# One molecule leaving a trench

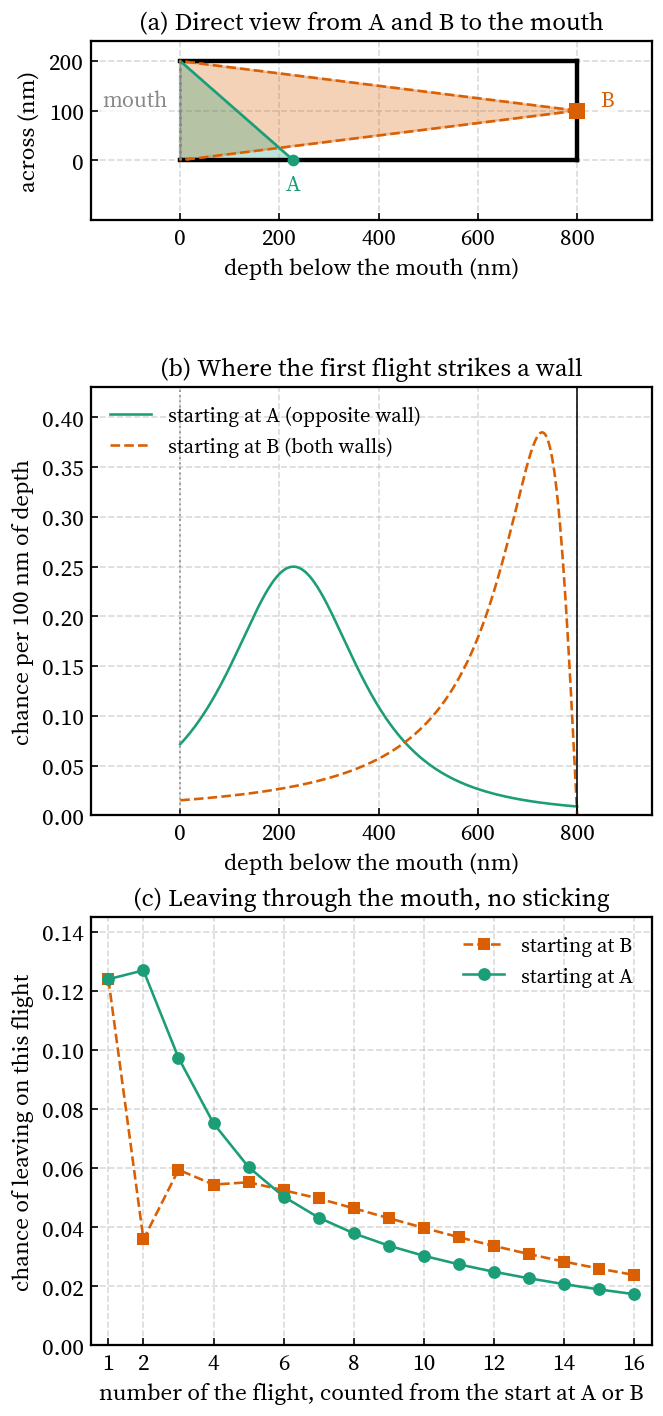

Follow a molecule in a long trench, calculated for collision-free flight and no sticking. Each impact sends it off again by the cosine law. In the cross-section, an angle $\theta$ from the surface normal then carries weight $\tfrac12\cos\theta\,d\theta$, so the chance of flying straight out is half the difference in $\sin\theta$ between the two edges of the mouth.

**First flight.** In (a), B's narrow wedge lies around its normal, where the weight is greatest: $\sin\theta$ runs from $-0.124$ to $+0.124$. A's wedge is much wider but reaches down to grazing directions: $\sin\theta$ runs from 0.752 to 1. Half of either difference is 0.124, so the curves in (c) start together.

**Second flight.** What matters now is where the molecule landed. From a wall at depth $x$, the chance of leaving is $\tfrac12(1-x/\sqrt{x^2+W^2})$, with $W=200$ nm. Insert the depth of the orange peak in (b): the result is just under 0.02. The long tail towards the mouth lifts the average, but B's second point still drops sharply. From A, many landings are shallow, and they gain more than equally displaced deep ones lose.

**Third flight.** B's curve recovers partly because the floor comes back into play. From the orange peak, about one molecule in three next strikes the floor, which faces the mouth and offers a chance near 0.12 again. (From the second flight on, departures are averaged over 100 nm wall zones and the whole floor.)

**Later flights.** Find where the curves in (c) cross, and add up the points before it. About 48% of the molecules from A have left, but only 33% of those from B. On flight 6, the chance for a molecule *still inside* is therefore about $0.050/0.52\approx0.10$ for A and $0.053/0.67\approx0.08$ for B. B's curve is higher although each remaining molecule has the poorer chance: more of them are left to leave.